# Half-plateau theorem for Marcus–Hush–Chidsey kinetics

## Statement

A redox centre held at a fixed distance from a metal electrode exchanges one electron with it, $\mathrm{O}+e^-\rightleftharpoons\mathrm{R}$. The overpotential $\eta=E-E^{\circ\prime}$ is the electrode potential measured from the formal potential of the couple, $e>0$ is the elementary charge, and $\lambda>0$ is the reorganization energy. The driving energy $u$ is defined separately for each direction: $u=-e\eta$ for reduction and $u=+e\eta$ for oxidation.

Under premises P1–P5 below, both first-order rate constants are given by one function,

$$k(u)=k_\infty\Phi(u),\qquad \Phi(u)=\int_{-\infty}^{\infty}f(\varepsilon)\,G(\varepsilon-\lambda+u)\,d\varepsilon,\qquad k_\infty=\frac{2\pi}{\hbar}|V|^2\rho . \tag{1}$$

Here $\varepsilon$ is the energy of a metal level measured from the Fermi level, $V$ is the electronic coupling, $\rho$ is the density of metal states, and

$$f(\varepsilon)=\frac{1}{1+e^{\varepsilon/k_BT}},\qquad G(x)=\frac{1}{\sqrt{4\pi\lambda k_BT}}\exp\left(-\frac{x^2}{4\lambda k_BT}\right). \tag{2}$$

**Theorem.** At every temperature $T>0$, the rate constant $k(u)$ increases strictly from zero to the plateau $k_\infty$, and for every energy $\delta$

$$k(\lambda+\delta)+k(\lambda-\delta)=k_\infty . \tag{3}$$

In particular,

$$k(\lambda)=\tfrac12k_\infty , \tag{4}$$

and no other driving energy gives this value. At $e|\eta|=\lambda$ the rate constant of the favoured direction is therefore half of its plateau: that of reduction at $\eta=-\lambda/e$, and that of oxidation at $\eta=+\lambda/e$.

**Corollary 1.** At the same potential, the rate constant of the opposite direction is $\tfrac12k_\infty e^{-\lambda/k_BT}$.

**Corollary 2.** The curve $k(u)$ is steepest at $u=\lambda$.

**Corollary 3.** If $\lambda$, $V$ and $\rho$ do not depend on temperature, heating raises $k$ for $u<\lambda$, leaves it unchanged at $u=\lambda$, and lowers it for $u>\lambda$.

## Premises

**P1. Centres.** The centres are identical, immobile and independent. O and R are each a single electronic state. Any change of the electrode potential drops entirely between the metal and the centre.

**P2. Nuclei.** The solvent and ligands move classically and are in thermal equilibrium before each transfer. Their coordinate $q$ is the vertical energy gap between the two states, shifted and scaled so that the free-energy minimum lies at $q=0$ for O and at $q=1$ for R. The two free-energy curves are parabolas of equal curvature.

**P3. Nonadiabatic transfer.** The coupling is weak, so that transfer to or from each metal level follows Fermi's golden rule at fixed $q$, and the rates for different levels add. The matrix element $V$ depends neither on $\varepsilon$ nor on $q$.

**P4. Metal.** The one-electron states that couple to the centre have a constant density $\rho$ (states per unit energy) on the whole energy axis. They are occupied according to the Fermi function $f$, at the same temperature as the nuclei.

**P5. Potential independence.** The quantities $\lambda$, $V$ and $\rho$ do not depend on $\eta$.

## Proof

### Step 1. The free-energy curves

Take the Fermi level as the zero of electron energy. Let $\eta=0$ be the potential at which R has the same minimum free energy as O plus an electron at the Fermi level; the proof of Corollary 1 confirms that this is the formal potential. Raising the potential by $\eta$ lowers all metal levels by $e\eta$ relative to the centre (P1). On a scale tied to the Fermi level, R is therefore raised by $e\eta$. By P2, the curves for O with an electron in level $\varepsilon$, and for R with that level empty, are

$$U_{\mathrm O}(q)=\lambda q^2+\varepsilon,\qquad U_{\mathrm R}(q)=\lambda(q-1)^2+e\eta .$$

These expressions define $\lambda$ as the work needed to move the nuclei from one minimum to the position of the other without transferring the electron. The vertical gap is linear in $q$,

$$U_{\mathrm R}-U_{\mathrm O}=\lambda+e\eta-\varepsilon-2\lambda q ,$$

and vanishes at

$$q^*=\frac{\lambda+e\eta-\varepsilon}{2\lambda}.$$

### Step 2. The rate for one level

By P2, the normalized Boltzmann distributions of $q$ in the two states are

$$P_{\mathrm O}(q)=\sqrt{\frac{\lambda}{\pi k_BT}}\;e^{-\lambda q^2/k_BT},\qquad P_{\mathrm R}(q)=P_{\mathrm O}(q-1).$$

By P3, the rate at fixed $q$ is $(2\pi/\hbar)|V|^2\,\delta_{\mathrm D}(U_{\mathrm R}-U_{\mathrm O})$, where $\delta_{\mathrm D}$ is the Dirac delta function. Since the gap has slope $-2\lambda$,

$$\delta_{\mathrm D}(U_{\mathrm R}-U_{\mathrm O})=\frac{\delta_{\mathrm D}(q-q^*)}{2\lambda}.$$

Averaging over the initial state gives the rate of reduction from an occupied level,

$$W_{\mathrm{red}}(\varepsilon)=\frac{2\pi}{\hbar}|V|^2\,\frac{P_{\mathrm O}(q^*)}{2\lambda}=\frac{2\pi}{\hbar}|V|^2\,G(\varepsilon-\lambda-e\eta).$$

With $q^*-1=(e\eta-\varepsilon-\lambda)/2\lambda$, the rate of oxidation into an empty level is likewise

$$W_{\mathrm{ox}}(\varepsilon)=\frac{2\pi}{\hbar}|V|^2\,\frac{P_{\mathrm R}(q^*)}{2\lambda}=\frac{2\pi}{\hbar}|V|^2\,G(\varepsilon+\lambda-e\eta).$$

### Step 3. The sum over levels

A level is occupied with probability $f(\varepsilon)$ and empty with probability $1-f(\varepsilon)$. Because $V$ and $\rho$ are constant (P3, P4), they can be taken outside the sum over levels:

$$k_{\mathrm{red}}=k_\infty\int_{-\infty}^{\infty} f(\varepsilon)\,G(\varepsilon-\lambda-e\eta)\,d\varepsilon ,$$

$$k_{\mathrm{ox}}=k_\infty\int_{-\infty}^{\infty}[1-f(\varepsilon)]\,G(\varepsilon+\lambda-e\eta)\,d\varepsilon .$$

The first expression is (1) with $u=-e\eta$. The functions in (2) have three properties:

$$G(-x)=G(x),\qquad \int_{-\infty}^{\infty}G(x)\,dx=1,\qquad f(\varepsilon)+f(-\varepsilon)=1 . \tag{5}$$

The first two hold because $G$ is a normalized Gaussian of zero mean and variance $2\lambda k_BT$. The third follows from $f(-\varepsilon)=e^{\varepsilon/k_BT}f(\varepsilon)$. Under the substitution $\varepsilon\to-\varepsilon$, the integrand of $k_{\mathrm{ox}}$ becomes $f(\varepsilon)\,G(\varepsilon-\lambda+e\eta)$, which is (1) with $u=+e\eta$. This establishes (1) for both directions.

### Step 4. The plateau

Write $u=\lambda+\delta$ and substitute $x=\varepsilon+\delta$ in (1):

$$\Phi(\lambda+\delta)=\int_{-\infty}^{\infty}G(x)\,f(x-\delta)\,dx . \tag{6}$$

By P5, neither $G$ nor $k_\infty$ changes with $\delta$. At fixed $x$, the factor $f(x-\delta)$ tends to 1 as $\delta\to+\infty$ and to 0 as $\delta\to-\infty$. The integrand is bounded by the integrable function $G$, so the dominated convergence theorem gives $\Phi\to1$ and $\Phi\to0$ in these limits. Hence $k_\infty$ is the plateau.

Define

$$w(\varepsilon)=-f'(\varepsilon)=\frac{1}{4k_BT\cosh^2(\varepsilon/2k_BT)} .$$

This function is positive, bounded and even, and it decreases strictly with $|\varepsilon|$. Its boundedness allows differentiation of (6) under the integral:

$$\Phi'(\lambda+\delta)=\int_{-\infty}^{\infty}G(x)\,w(x-\delta)\,dx>0 . \tag{7}$$

Thus $\Phi$ increases strictly and takes each value between 0 and 1 once.

### Step 5. The reflection

Replace $\delta$ by $-\delta$ in (6), substitute $x\to-x$, and use the three properties (5):

$$\begin{aligned}\Phi(\lambda-\delta)&=\int_{-\infty}^{\infty}G(-x)\,f(-x+\delta)\,dx\\&=\int_{-\infty}^{\infty}G(x)\,[1-f(x-\delta)]\,dx\\&=1-\Phi(\lambda+\delta).\end{aligned}$$

Multiplication by $k_\infty$ gives (3). Setting $\delta=0$ gives (4), and Step 4 makes this point unique. ∎

For reduction at $u=\lambda$, the Gaussian is centred on the Fermi level. The contribution lost through thermally emptied levels at $-\varepsilon$ then equals the contribution gained from thermally filled levels at $+\varepsilon$. The properties (5) hold whatever the widths of $f$ and $G$, so the theorem places no condition on $\lambda/k_BT$. If $\lambda$, $V$ or $\rho$ varies with temperature, (4) holds at each temperature with the values belonging to it.

## Proofs of the corollaries

### Corollary 1: the opposite direction

The opposite direction has driving energy $-u$. Substituting $\varepsilon\to-\varepsilon$ in (1) gives

$$\Phi(-u)=\int_{-\infty}^{\infty}f(-\varepsilon)\,G(\varepsilon+u+\lambda)\,d\varepsilon .$$

Expanding the squares in the exponent shows that $G(y+\lambda)=e^{-y/k_BT}G(y-\lambda)$. With $y=\varepsilon+u$ and $f(-\varepsilon)=e^{\varepsilon/k_BT}f(\varepsilon)$, the exponentials in $\varepsilon$ cancel, leaving

$$k(-u)=e^{-u/k_BT}\,k(u). \tag{8}$$

Setting $u=\lambda$ and using (4) proves the corollary.

The fraction $p$ of oxidized centres obeys $dp/dt=-k_{\mathrm{red}}\,p+k_{\mathrm{ox}}(1-p)$. By (8), its equilibrium value satisfies $p/(1-p)=e^{e\eta/k_BT}$. This is the Nernst equation, with $\eta=0$ at the formal potential. At fixed potential, $p$ relaxes with the sum of the two rate constants, which at $e|\eta|=\lambda$ is

$$k_{\mathrm{red}}+k_{\mathrm{ox}}=\tfrac12k_\infty\left(1+e^{-\lambda/k_BT}\right).$$

### Corollary 2: the steepest point

Differentiate (7), integrate by parts, and fold the integral onto $x>0$, using that $G'$ is odd and $w$ is even:

$$\Phi''(\lambda+\delta)=\int_0^\infty G'(x)\,[w(x-\delta)-w(x+\delta)]\,dx . \tag{9}$$

For $x>0$ and $\delta>0$ we have $G'(x)<0$ and $|x-\delta|<x+\delta$, so the bracket is positive and $\Phi''<0$. The right side of (9) is odd in $\delta$, so $\Phi''>0$ for $\delta<0$. The slope therefore has its maximum at $u=\lambda$.

### Corollary 3: the effect of temperature

At fixed $\lambda$, differentiation of (2) gives

$$T\frac{\partial G}{\partial T}=\lambda k_BT\,G'',\qquad T\frac{\partial f}{\partial T}=\varepsilon\,w(\varepsilon).$$

Apply these to (1) at $u=\lambda+\delta$ and fold the second term onto $\varepsilon>0$:

$$T\frac{\partial\Phi}{\partial T}=\lambda k_BT\,\Phi''(\lambda+\delta)+\int_0^\infty\varepsilon\,w(\varepsilon)\,[G(\varepsilon+\delta)-G(\varepsilon-\delta)]\,d\varepsilon .$$

For $\delta>0$ the first term is negative by (9), and the second is negative because $G$ decreases with the magnitude of its argument. Both terms are odd in $\delta$, so they vanish at $\delta=0$ and are positive for $\delta<0$. Since $k_\infty$ is independent of $T$ when $V$ and $\rho$ are, the corollary follows. Curves $k(u)$ for different temperatures thus cross at the single point $(\lambda,\,k_\infty/2)$.

## Numerical illustration

Consider an Fe³⁺/Fe²⁺ centre bound at the outer end of a thiol monolayer on gold at 298.15 K (25 °C). It is treated as a model system obeying P1–P5, with the assumed, temperature-independent parameters $\lambda$ = 0.8 eV, $|V|$ = 0.01 meV and $\rho$ = 0.3 eV⁻¹. The results below are those of this model.

The thermal energy is $k_BT$ = 25.7 meV, so $\lambda/k_BT$ = 31.1, and the Gaussian has a standard deviation of 0.203 eV. Equation (1) gives the plateau $k_\infty$ = 2.86 × 10⁵ s⁻¹ and, at $\eta=0$, the standard rate constant 17.7 s⁻¹. The theorem places the half-plateau point for the reduction of Fe³⁺ at $\eta$ = -0.80 V, with $k_{\mathrm{red}}$ = 1.43 × 10⁵ s⁻¹.

The table lists values from numerical integration of (1). Its last column repeats the integration at 323.15 K.

| $\eta$ (V) | $k_{\mathrm{red}}$ (s⁻¹) at 298.15 K | $k_{\mathrm{red}}/k_\infty$ at 298.15 K | $k_{\mathrm{red}}/k_\infty$ at 323.15 K |
|---|---|---|---|
| -0.40 | 7810 | 0.0273 | 0.0327 |
| -0.60 | 4.81 × 10⁴ | 0.1681 | 0.1783 |
| -0.80 | 1.43 × 10⁵ | 0.5000 | 0.5000 |
| -1.00 | 2.38 × 10⁵ | 0.8319 | 0.8217 |
| -1.20 | 2.79 × 10⁵ | 0.9727 | 0.9673 |

In each of the last two columns, entries placed symmetrically about the middle row add to 1, as (3) requires. Heating raises the two entries above the middle row and lowers the two below it, in agreement with Corollary 3. At the potential of the middle row and 298.15 K, Corollary 1 gives an oxidation rate constant of 4.30 × 10⁻⁹ s⁻¹ for Fe²⁺, while the reduction rate constant of Fe³⁺ is half of its plateau at both temperatures.

The plot below shows $k/k_\infty$ from (1) against the driving energy $u$ for $\lambda$ = 0.8 eV, at 298.15 K and, to make the effect of temperature visible, for the same model at 150 K and 600 K. The three curves cross at $(\lambda,\,k_\infty/2)$, where each is steepest, and each is symmetric about this point, as (3) requires. Heating broadens the rise to the plateau without moving its midpoint.

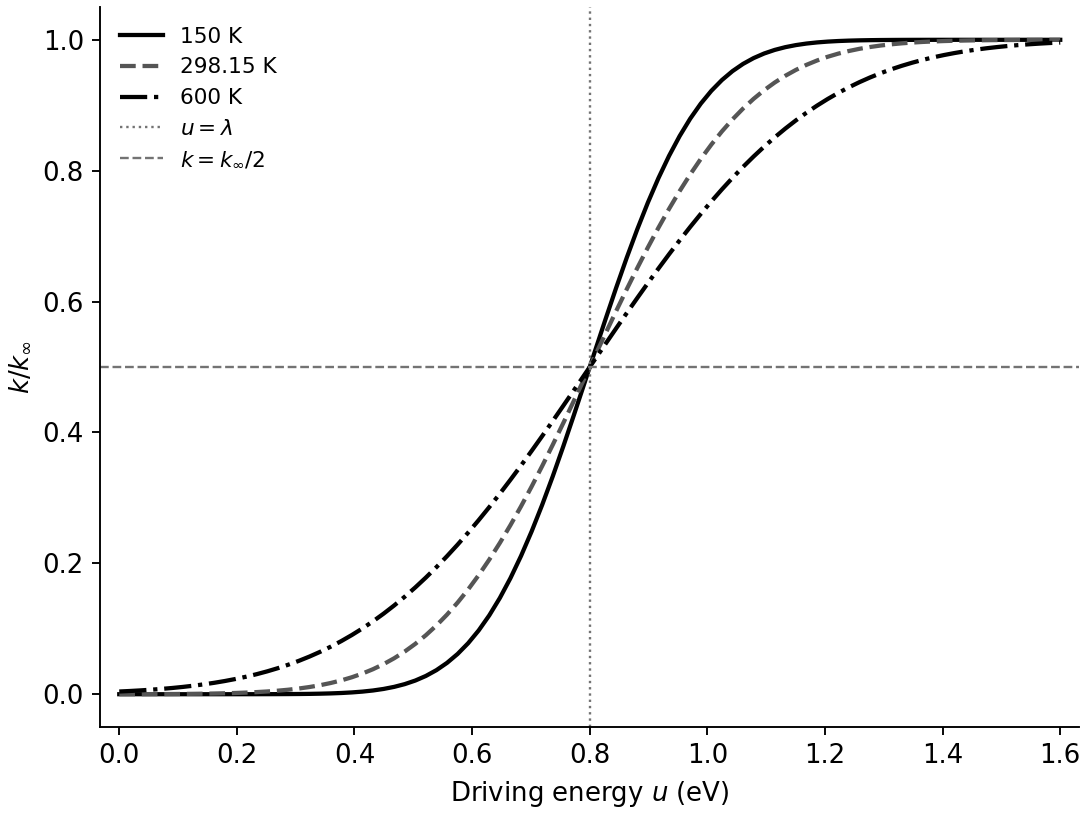

